Electron density of a degenerate head-to-head domain wall

1. Premises and conventions

SI units are used. e > 0 is the elementary charge, and a prime denotes d/dx.

(A) Geometry. A uniaxial ferroelectric fills all space, with its polar axis along x. The wall is a plane normal to x, and all quantities depend on x alone. P, E and D are the x components of the ferroelectric polarisation, the electric field and the displacement. The potential φ obeys E = −φ′. Head-to-head means P → +P₀ for x → −∞ and P → −P₀ for x → +∞, with P₀ > 0. The origin lies where P = 0.

(B) Lattice. The free energy density is f(P) + (g/2)P′², with

f − f₀ = (b/4)(P₀² − P²)²,  b > 0, g ≥ 0.  (1)

The remaining dielectric response, vacuum included, is described by a relative background permittivity ε_b, so that D = ε₀ε_b E + P.

(C) Carriers. The free charge consists of electrons of density n(x), with no holes and no charged defects. They occupy one isotropic, parabolic, spin-degenerate band of effective mass m. The band edge lies at the energy −eφ(x) and has no direct dependence on P.

(D) Statistics. At each x the electrons form a uniform Fermi gas with zero-temperature occupation (Thomas–Fermi description). With μ the local Fermi energy above the band edge and k_F the local Fermi wave number, this premise stands for k_BT ≪ μ and |(1/k_F)′| ≪ 1.

(E) Equilibrium. The electrons are in equilibrium with a reservoir, so their electrochemical potential is uniform. Far from the wall n, E and P′ tend to zero.

(F) Dropped terms. The gradient energy and the background term of D are set to zero. Both are carried through section 4, so that section 7 can give the conditions under which they are small.

Two constants follow from (1). The barrier of the double well is Δf = f(0) − f₀. The susceptibility χ of a domain is defined by 1/(ε₀χ) = d²f/dP² at P = P₀. Hence

χ = 1/(2ε₀bP₀²),  Δf = bP₀⁴/4 = P₀²/(8ε₀χ).  (2)

2. The electron gas

With two spin states, a shell of radius k and thickness dk holds 2·4πk²dk/(2π)³ = k²dk/π² states per unit volume. Filling the states up to k_F gives

n = k_F³/(3π²),  μ = ħ²k_F²/(2m) = (ħ²/2m)(3π²n)^(2/3).  (3)

The kinetic energy density w is the integral of (ħ²k²/2m)(k²/π²) from k = 0 to k_F:

w = ħ²k_F⁵/(10π²m) = (3/5)nμ.

At zero temperature the pressure is p = nμ − w = (2/5)nμ. Inserting (3),

p = K n^(5/3),  K = (ħ²/5m)(3π²)^(2/3).  (4)

In terms of K, μ = (5/2)K n^(2/3). Both dp/dn and n dμ/dn equal (5/3)K n^(2/3), so

dp = n dμ.  (5)

3. Three field equations

Gauss's law. The free charge density is −en, so

D′ = −en.  (6)

By (A) and (E), D runs from +P₀ to −P₀. Integrating (6) over all x gives the number of electrons per unit wall area:

N = ∫ n dx = 2P₀/e.  (7)

The electrons thus cancel the bound charge 2P₀ per unit area of the wall.

Lattice equilibrium. The free energy of lattice and field per unit area is

∫ [f + (g/2)P′² + (D − P)²/(2ε₀ε_b)] dx.

At fixed n(x), equation (6) fixes D. Change P by a small η(x) that vanishes far from the wall. After one integration by parts, the first-order change of the free energy is

∫ [df/dP − gP″ − (D − P)/(ε₀ε_b)] η dx.

It must vanish for every η. Since (D − P)/(ε₀ε_b) = E,

E = df/dP − gP″.  (8)

Electron equilibrium. Where n > 0, the electrochemical potential is μ − eφ. By (E) it is constant, so μ′ = eφ′ = −eE. Multiply by n and use (5):

p′ = −enE.  (9)

The pressure gradient balances the electric force per unit volume. In a region with n = 0 both sides vanish, so (9) holds there too.

4. First integral

Use (6) to replace −en in (9):

p′ = E D′ = E P′ + ε₀ε_b E E′.

Insert (8) in the first term on the right:

p′ = (df/dP)P′ − gP″P′ + ε₀ε_b E E′.

Each term is a total derivative, and therefore

[p − f + (g/2)P′² − (ε₀ε_b/2)E²]′ = 0.

Far from the wall p, P′ and E vanish and f = f₀. The bracket therefore equals −f₀ at every x:

p = f − f₀ − (g/2)P′² + (ε₀ε_b/2)E².  (10)

5. The electron density

Now apply (F). Equations (6), (8) and (10) become

P′ = −en,  E = df/dP = −bP(P₀² − P²),  p = f − f₀.  (11)

The first relation says that the electrons cancel the bound charge density −P′ point by point. The last says that the electron pressure equals the excess free energy density of the lattice.

Because n ≥ 0, P does not increase with x. It therefore stays between P₀ and −P₀, and P₀² − P² ≥ 0. Insert (1) and (4) in p = f − f₀:

K n^(5/3) = (b/4)(P₀² − P²)².

Raising both sides to the power 3/5 gives the result:

n = [(b/4)/K]^(3/5) (P₀² − P²)^(6/5),  K = (ħ²/5m)(3π²)^(2/3).  (12)

It holds under premises (A) to (F). The density is greatest at the centre of the wall, where P = 0. With u = P/P₀,

n = n₀(1 − u²)^(6/5),  n₀ = (Δf/K)^(3/5).  (13)

By (2) and (4), n₀ is proportional to (mP₀²/χ)^(3/5).

6. Profile, potential and field

Profile. Insert (13) in P′ = −en:

u′ = −(1 − u²)^(6/5)/L,  L = P₀/(en₀).  (14)

Separate the variables and use u = 0 at x = 0:

x = −L X(u),  X(u) = ∫₀ᵘ (1 − v²)^(−6/5) dv.  (15)

Equations (13) and (15) give n(x) with u as parameter. X is odd, so P is odd in x and n is even.

Width. The density falls to n₀/2 at |u| = u_h, where

u_h = √(1 − 2^(−5/6)) = 0.662.

Numerical evaluation of (15) gives the full width at half maximum:

W = 2L X(u_h) = 1.66 L.  (16)

By P′ = −en, the slab between the planes with polarisation +P and −P holds 2P/e electrons per unit area. The width W therefore contains the fraction u_h of N.

Tails. The integral in (15) can be rewritten as

X(u) = (5/2)u(1 − u²)^(−1/5) − (3/2)∫₀ᵘ (1 − v²)^(−1/5) dv.

Both sides vanish at u = 0 and have the same derivative. As |u| → 1 the last integral stays finite, while the first term diverges. So |P| reaches P₀ at no finite x, and asymptotically 1 − u² ≈ (5L/(2|x|))⁵. By (13),

n ≈ n₀ (5L/(2|x|))⁶ for |x| → ∞.  (17)

Potential. Since n > 0 at every finite x, μ − eφ has one value throughout. Choose φ = 0 far from the wall, where μ → 0. Then eφ = μ, and the Fermi level coincides with the band edge of the distant domains. From μ = (5/2)K n^(2/3) and (13),

eφ = μ = μ₀(1 − u²)^(4/5),  μ₀ = 5Δf/(2n₀).  (18)

The band edge forms a well of depth μ₀ at the wall.

Field. Differentiate (18) with the help of (14):

E = −φ′ = −(8μ₀/(5eL)) u(1 − u²) = −bP₀³ u(1 − u²).

The last step uses μ₀/(eL) = 5Δf/(2P₀), and the outcome agrees with (11). The field points away from the wall on both sides and so pulls the electrons towards it. Its magnitude peaks at u² = 1/3, with

E_max = 2bP₀³/(3√3) = P₀/(3√3 ε₀χ).  (19)

7. The premises as inequalities

Evaluate the two dropped terms of (10) on the solution above, and divide each by the retained term f − f₀ = Δf(1 − u²)²:

(g/2)P′²/(f − f₀) = r_g (1 − u²)^(2/5),  r_g = 2g/(bP₀²L²),

(ε₀ε_b/2)E²/(f − f₀) = r_b u²,  r_b = ε_b/χ.

The factors that depend on u do not exceed 1. Both terms are therefore small across the whole wall if r_g ≪ 1 and r_b ≪ 1.

For (D), equations (3) and (13) give k_F = k₀(1 − u²)^(2/5), with k₀ = (3π²n₀)^(1/3). Using (14) and (18), the two quantities required to be small are

k_BT/μ = (k_BT/μ₀)(1 − u²)^(−4/5),

|(1/k_F)′| = (4/(5k₀L)) |u| (1 − u²)^(−1/5).  (20)

Both increase with |u| and diverge as |u| → 1. The inequalities of (D) thus select a central region of the wall, and (17) is the asymptote of the Thomas–Fermi equations themselves. Within the width W, both quantities are bounded by their values at u_h.

8. Numerical illustration

A head-to-head wall in LiTaO₃ is represented by a model uniaxial ferroelectric with these assumed parameters:

P₀ = 0.5 C/m²,  χ = 50,  m/mₑ = 1,

where mₑ is the free-electron mass. For the inequalities of section 7 we also assume g = 5 × 10⁻¹¹ J m³/C² and ε_b = 4, and take T = 300 K. All results below belong to the model and are not measured properties of LiTaO₃.

Equations (2) and (4) give

b = 4.52 × 10⁹ J m⁵/C⁴,
Δf = 7.06 × 10⁷ J/m³,
K = 2.34 × 10⁻³⁸ J m².

From (7), (13), (14), (16), (18) and (19):

electrons per unit area: N = 6.24 × 10¹⁴ cm⁻²
peak density: n₀ = 1.94 × 10²¹ cm⁻³
length scale: L = 1.61 nm
full width at half maximum: W = 2.67 nm
depth of the well: μ₀ = 0.567 eV
peak field: E_max = 0.217 V/nm

Points on the profile follow from (13) and (15):

|P|/P₀ = 1/4:  |x| = 0.412 nm,  n = 1.80 × 10²¹ cm⁻³
|P|/P₀ = 1/2:  |x| = 0.901 nm,  n = 1.37 × 10²¹ cm⁻³
|P|/P₀ = 3/4:  |x| = 1.66 nm,  n = 7.20 × 10²⁰ cm⁻³
|P|/P₀ = 9/10:  |x| = 2.69 nm,  n = 2.65 × 10²⁰ cm⁻³

The ratios for the dropped terms are r_g = 0.034 and r_b = 0.080. At the half-maximum points, (20) gives k_BT/μ = 0.072 and |(1/k_F)′| = 0.096. All four quantities are below 1/10, so the inequalities behind (D) and (F) hold to that level across the width W, which contains 66 % of the electrons of the model wall.

Compared with the potential eφ/μ₀ of (18), the electron density n/n₀ of (13) forms the narrower peak, as the figure shows together with the polarisation P/P₀ of (15) for P₀ = 0.5 C/m², χ = 50 and m/mₑ = 1. The density reaches n₀ = 1.94 × 10²¹ cm⁻³ where P passes through zero and falls most steeply. At the marked planes, W = 2.67 nm apart, n has dropped to n₀/2 while |P| has reached only 0.662 P₀.

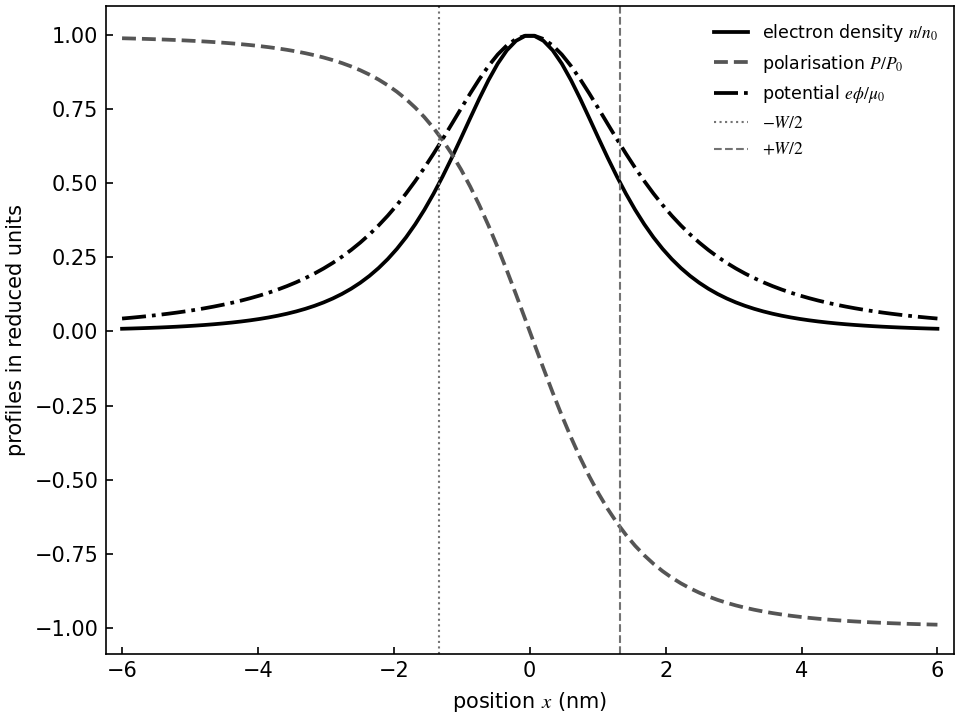

